# Finite third-harmonic impedance in the class F voltage optimum

## Statement

A drain voltage that may not go negative, built from a dc term, a fundamental and a third harmonic, has its largest fundamental when the third harmonic flattens the wave with

$$\frac{V_3}{V_1}=\frac16,\qquad \frac{V_1}{V_{dc}}=\frac{2}{\sqrt3}.$$

Combined with a class B current this gives the drain efficiency

$$\eta_0=\frac{\pi}{2\sqrt3},$$

which is 90.7 percent.

The efficiency rests on the assumption that the transistor sees an open circuit at the third harmonic. If it sees a finite resistance $R_3$ there, and a resistance $R_1$ at the fundamental, then to first order in $\varepsilon=R_1/R_3$

$$\boxed{\;\eta=\frac{\pi}{2\sqrt3}\left(1-\frac{\pi^2-8}{16}\,\frac{R_1}{R_3}\right)\;}$$

The coefficient $(\pi^2-8)/16$ equals 0.117. For the model of a GaAs pHEMT MMIC output stage at 10 GHz defined below, with an assumed third-harmonic quality factor of 20, the efficiency falls by 0.718 percentage points.

## Premises and conventions

The phase is $\theta=\omega t$, with $\omega=2\pi f$. The transistor is a current source whose current $i$ flows into the drain and does not depend on the drain voltage $v$, as long as $v\ge0$. The knee voltage is zero. The voltage is

$$v(\theta)=V_{dc}-V_1\cos\theta+V_3\cos3\theta .$$

With $V_1,V_3>0$ the third harmonic raises the voltage at $\theta=0$, where the fundamental pulls it down. This is the flattening phase. Write $r=V_3/V_1$ and $a=V_1/V_{dc}$.

The load network, with the drain capacitance counted as part of it, presents a resistance $R_1$ at $f$, a resistance $R_3$ at $3f$, and a short circuit at every other harmonic. The current is a clipped cosine,

$$i(\theta)=G\,\max(0,\ \cos\theta+\sin\delta),\qquad 0\le\delta<\frac{\pi}{2}.$$

Here $G$ is the drive amplitude and $G\sin\delta$ the quiescent current. The transistor conducts for $|\theta|<\pi/2+\delta$. Class B is $\delta=0$, and $\delta>0$ is class AB. The Fourier series is written $i=I_0+I_1\cos\theta+I_2\cos2\theta+I_3\cos3\theta+\dots$, with signed coefficients.

Efficiency means fundamental output power over dc power:

$$\eta=\frac{V_1I_1/2}{V_{dc}I_0}=\frac{a}{2}\,\frac{I_1}{I_0}.$$

## Where the assumption enters

An ac current flowing into the drain is drawn out of the load network, so each voltage harmonic is minus the current harmonic times the resistance. At the fundamental this gives $V_1=R_1I_1$. At the third harmonic it gives

$$V_3=-R_3I_3 .$$

The voltage optimum demands $V_3=V_1/6$. The class B current has $I_3=0$, as the formula for $I_3$ below shows at $\delta=0$. A nonzero voltage and a zero current are compatible in the limit $R_3\to\infty$, and at no finite $R_3$.

The voltage half of the result, $a=2/\sqrt3$, does not use this limit. The current half, $I_1/I_0=\pi/2$, does. At finite $R_3$ the transistor has to deliver a negative $I_3$, and the clipped cosine does so when $\delta>0$. The longer conduction changes $I_1/I_0$, and that change is the correction.

## Proof of the voltage optimum

At $\theta=\pi/6$ the third harmonic vanishes, since $\cos(\pi/2)=0$. The condition $v\ge0$ at this one phase reads $V_{dc}-\tfrac{\sqrt3}{2}V_1\ge0$. Hence $a\le2/\sqrt3$ for every $V_3$.

If the bound is reached, then $v(\pi/6)=0$ is a minimum of a non-negative smooth function, so $v'(\pi/6)=0$:

$$V_1\sin\frac{\pi}{6}-3V_3\sin\frac{\pi}{2}=0\quad\Rightarrow\quad r=\frac16 .$$

It remains to show that this wave is non-negative everywhere. With $u=\tfrac{2}{\sqrt3}\cos\theta$ and $\cos3\theta=4\cos^3\theta-3\cos\theta$,

$$\frac{v}{V_{dc}}=1-\frac32u+\frac12u^3=\frac12(u-1)^2(u+2).$$

Since $|u|\le2/\sqrt3<2$, the right side is never negative. The bound is therefore attained, at $r=1/6$ and at no other ratio.

The correction also needs the largest $a$ at neighbouring ratios. For $1/9\le r\le1$ put $c=\cos\theta$. The condition $v\ge0$ becomes $a\,[(1+3r)c-4rc^3]\le1$. The bracket is largest at $c^2=(1+3r)/(12r)$, with $c>0$; at $c=-1$ it equals $r-1\le0$. Its maximum gives

$$a(r)=\frac{3\sqrt{3r}}{(1+3r)^{3/2}} .$$

At $r=1/6$ this returns $2/\sqrt3$. At $r=1/9$ it gives $a=9/8$; there $v''(0)=V_1-9V_3=0$, which is the maximally flat wave.

## Harmonics of the clipped cosine

Integration over the conduction interval gives

$$I_0=\frac{G}{\pi}\left[\cos\delta+\left(\frac{\pi}{2}+\delta\right)\sin\delta\right],$$

$$I_1=\frac{G}{\pi}D(\delta),\qquad D(\delta)=\frac{\pi}{2}+\delta+\sin\delta\cos\delta,$$

$$I_3=-\frac{2G}{3\pi}\cos^3\delta\,\sin\delta .$$

The third harmonic vanishes in class B and is negative in class AB, which is the sign that a positive $V_3$ requires.

To first order in $\delta$,

$$\frac{I_1}{I_0}=\frac{\pi}{2}\left[1-\left(\frac{\pi}{2}-\frac4\pi\right)\delta\right],\qquad \frac{-I_3}{I_1}=\frac{4\delta}{3\pi}.$$

The first bracket combines two effects. The fundamental grows by the factor $1+4\delta/\pi$ and the dc current by $1+\pi\delta/2$. The dc current grows faster, so efficiency is lost.

## Derivation of the correction

Dividing $V_3=-R_3I_3$ by $V_1=R_1I_1$ gives the condition that the bias has to meet:

$$\frac{-I_3}{I_1}=r\,\varepsilon,\qquad \varepsilon=\frac{R_1}{R_3}.$$

To first order the conduction half-angle must therefore exceed $\pi/2$ by

$$\delta=\frac{3\pi}{4}\,r\,\varepsilon .$$

Insert this in the current ratio. Since $\left(\frac{\pi}{2}-\frac4\pi\right)\frac{3\pi}{4}=\frac{3(\pi^2-8)}{8}$,

$$\eta(r,\varepsilon)=\frac{\pi}{4}\,a(r)\left[1-\frac{3(\pi^2-8)}{8}\,r\,\varepsilon\right].$$

At $r=1/6$ this is the boxed formula, with $\delta=\pi\varepsilon/8$.

**The optimum ratio moves, but the first correction does not.** Because the loss grows with $r$, the best ratio shifts below $1/6$. The logarithm of $a(r)$ has zero slope at $r=1/6$, and its second derivative there is

$$-\frac{1}{2r^2}+\frac{27}{2(1+3r)^2}=-18+6=-12 .$$

Setting the slope of $\ln\eta$ to zero gives, to first order,

$$r_{opt}=\frac16-\frac{\pi^2-8}{32}\,\varepsilon .$$

A shift of order $\varepsilon$ away from a stationary point changes $\eta$ at order $\varepsilon^2$. The boxed formula thus holds to first order both for the wave kept at $r=1/6$ and for the wave with the ratio optimised again.

## Where the lost power goes

The resistor $R_3$ absorbs $V_3^2/(2R_3)$. Relative to the fundamental output power $P_1=V_1^2/(2R_1)$ this is

$$\frac{P_3}{P_1}=r^2\varepsilon=\frac{\varepsilon}{36}.$$

At fixed $P_1$ the dc power rises by $P_1(1/\eta-1/\eta_0)$, which to first order is $P_1\,(\pi^2-8)\,\varepsilon/(16\,\eta_0)$. The resistor's share of this extra power is

$$\frac{16\,\eta_0}{36(\pi^2-8)}=\frac{2\pi}{9\sqrt3\,(\pi^2-8)},$$

or 21.6 percent. By power balance the rest is dissipated in the transistor. An estimate that counts the heat in $R_3$ and leaves the current waveform at class B misses this larger part.

## The smallest usable third-harmonic resistance

The ratio $-I_3/I_1=2\cos^3\delta\sin\delta/(3D)$ cannot grow without bound. Its slope has the sign of

$$h(\delta)=(1-4\sin^2\delta)\,D(\delta)-2\cos^3\delta\,\sin\delta .$$

Differentiation gives $h'=-8\sin\delta\cos\delta\,D$, which is negative for $0<\delta<\pi/2$. As $h(0)=\pi/2$ and $h(\pi/6)<0$, there is one zero $\delta_m$, and the ratio has its maximum there. Using $h(\delta_m)=0$ to eliminate $D$, the maximum is $(1-4\sin^2\delta_m)/3$. The wave with $r=1/6$ needs a ratio of $\varepsilon/6$, so it can be produced if and only if

$$R_3\ \ge\ \frac{R_1}{2(1-4\sin^2\delta_m)} .$$

Numerically $\delta_m$ is 0.444 rad, and the bound is $R_3/R_1\ge$ 1.90. Below it, no choice of quiescent current and drive within the clipped-cosine model produces the required third harmonic.

## Size in a GaAs pHEMT MMIC at 10 GHz

The stage is a model with assumed parameters: a drain supply of 5 V, a class B peak current $I_p$ of 250 mA, and a total drain-node capacitance $C$ of 0.15 pF. No material constant of GaAs enters the formulas, so the results belong to this model stage.

In class B, $I_1=I_p/2$. The load resistance that brings the voltage to its optimum is

$$R_1=\frac{V_1}{I_1}=\frac{4V_{dc}}{\sqrt3\,I_p},$$

which is 46.2 Ω. This $R_1$ is kept when $\delta$ is raised.

At the third harmonic, 30 GHz, the inductive part of the network resonates with $C$. All losses at that frequency are collected in the parallel resistance $R_3$. The quality factor $Q$ is defined as $R_3$ over the reactance of $C$ at $3f$:

$$R_3=\frac{Q}{6\pi fC},\qquad \varepsilon=\frac{6\pi fCR_1}{Q}.$$

The table evaluates three assumed values of $Q$. The last two columns come from solving $-I_3/I_1=\varepsilon/6$ without expansion, on the branch $\delta<\delta_m$, with the ratio kept at $r=1/6$. The fourth column is the first-order law. Both losses are in percentage points below $\eta_0$.

| $Q$ | $R_3$ (Ω) | $\varepsilon$ | First-order loss | Loss without expansion | Quiescent current (mA) |
|---|---|---|---|---|---|
| 10 | 354 | 0.131 | 1.38 | 1.50 | 12.9 |
| 20 | 707 | 0.0653 | 0.692 | 0.718 | 6.42 |
| 40 | 1410 | 0.0326 | 0.346 | 0.352 | 3.21 |

In each row the first-order law gives the smaller loss. All three rows satisfy the bound on $R_3/R_1$.

How far can the first-order law be trusted as $R_3$ comes down towards its bound? The efficiency is plotted against $\varepsilon$ from both calculations, with the ratio kept at $r=1/6$, up to just short of the largest usable value, $\varepsilon=$ 0.527. The two curves start together at small $\varepsilon$, but the one without expansion bends away below the straight line and falls steeply near the bound.

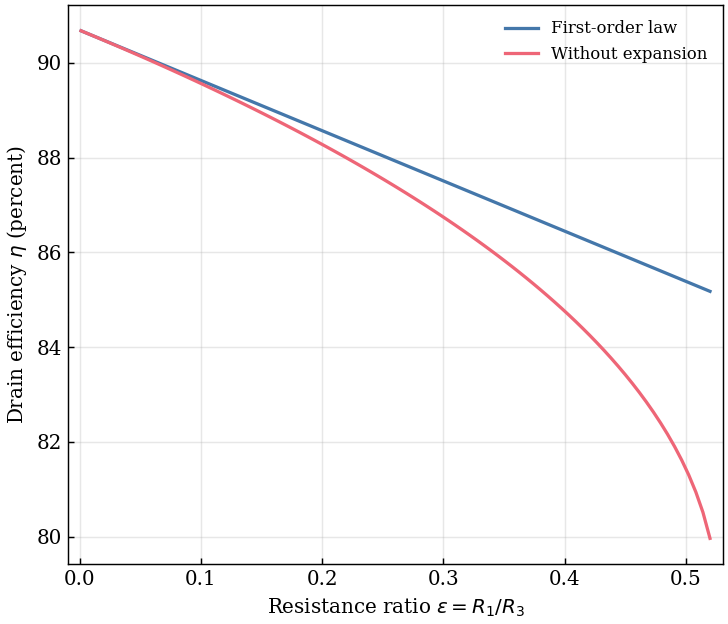

For the middle row the efficiency is 90.0 percent instead of 90.7 percent. The conduction half-angle exceeds a right angle by 1.52 degrees. The peak current does not rise above its class B value: at fixed $I_1$ it changes by the factor $1-(4/\pi-1)\delta$ to first order, and the unexpanded value is 248 mA.

The maximally flat wave needs less third-harmonic current. With $r=1/9$ the general formula gives

$$\eta=\frac{9\pi}{32}\left(1-\frac{\pi^2-8}{24}\,\varepsilon\right).$$

At the middle row's $\varepsilon$ this is 87.9 percent, against 90.0 percent from the boxed formula. The smaller correction does not make up for the smaller fundamental, and the wave with $r=1/6$ keeps the higher efficiency in this model stage.